# Voltage tilts, sheet strength bends

In a model of a silicon gate, the equilibrium surface potential $s$ is found by locating the flat points of an energy-like function per area:

$$G(s)=\tfrac12C(V-s)^2+R(s).$$

Here $V$ is the gate voltage and $C=1.151$ µF/cm² the insulator's capacitance. $R$ covers the silicon and an invented charged sheet of strength $A$; it does not contain $V$.

Raise $V$ by $\Delta V$ and expand the square:

$$\Delta G=-C\,\Delta V\,s+\text{constant}.$$

This is a straight line in $s$. **Voltage tilts $G$ but cannot change its curvature.**

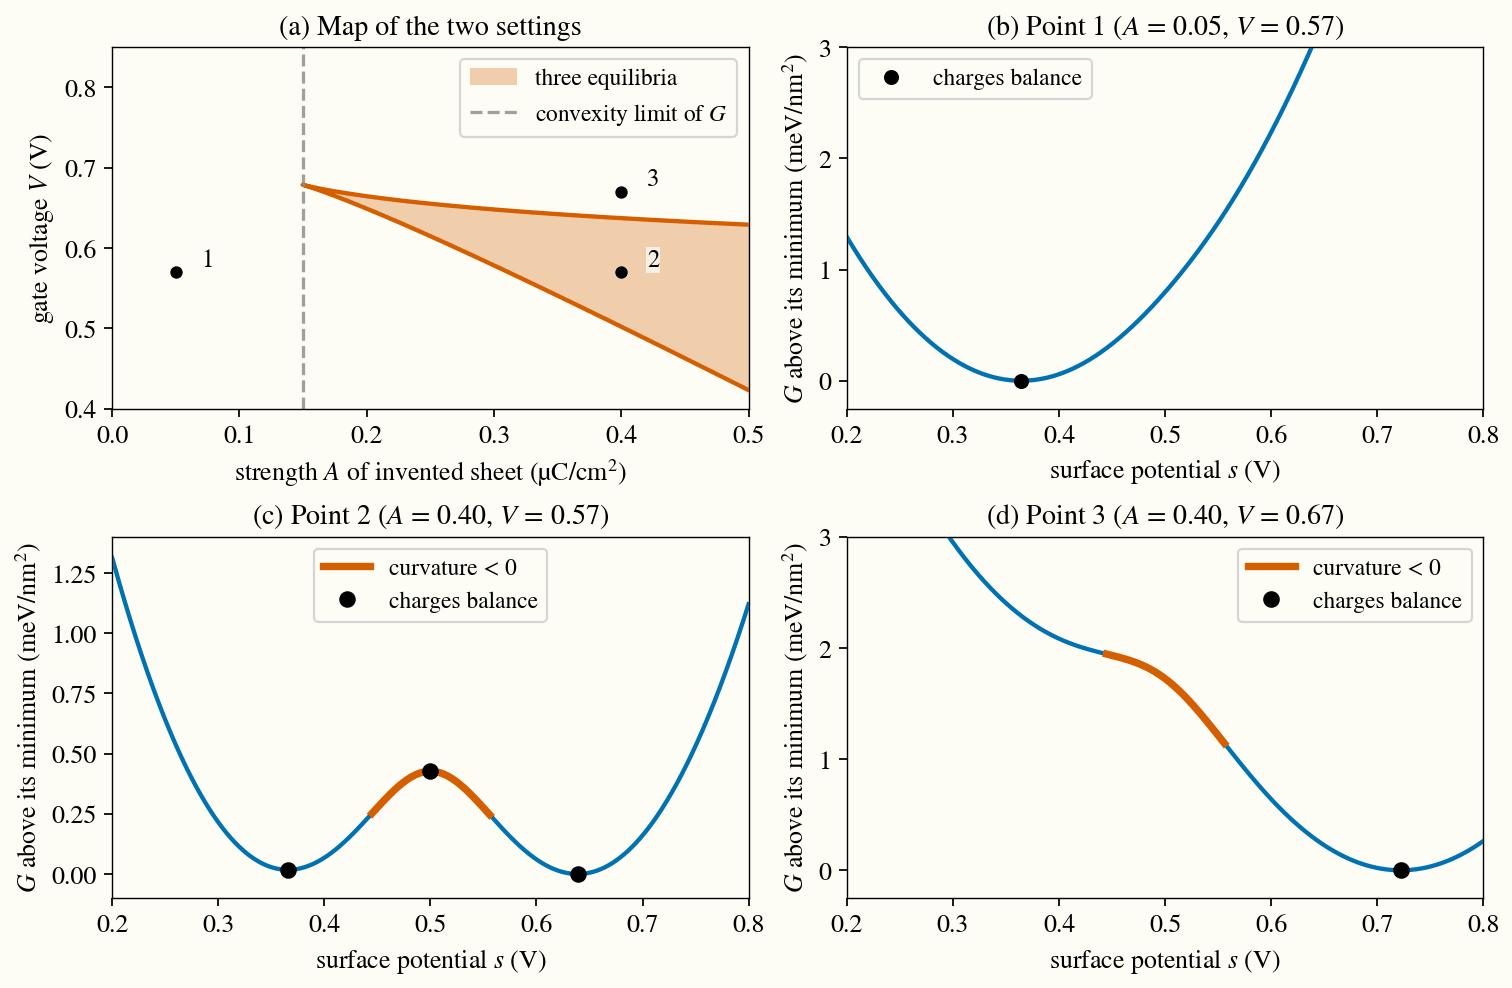

From (c) to (d), only $V$ changes, by 0.10 V. The orange stretch, where $G$ bends downwards, keeps its place on the $s$ axis. The added slope is $-0.115$ µC/cm², or $-7.2$ meV/nm² per volt. Across the stretch's width of 0.11 V, that predicts a drop of 0.8 meV/nm². Its ends are almost level in (c), so the heights of its ends in (d) test the prediction directly.

The tilt has removed the left hollow, so a downhill search started at $s=0.3$ V now ends in a different place.

Bending is the job of $A$. Left of the dashed line in (a), $G$ curves upwards everywhere, and no tilt can give it a second hollow.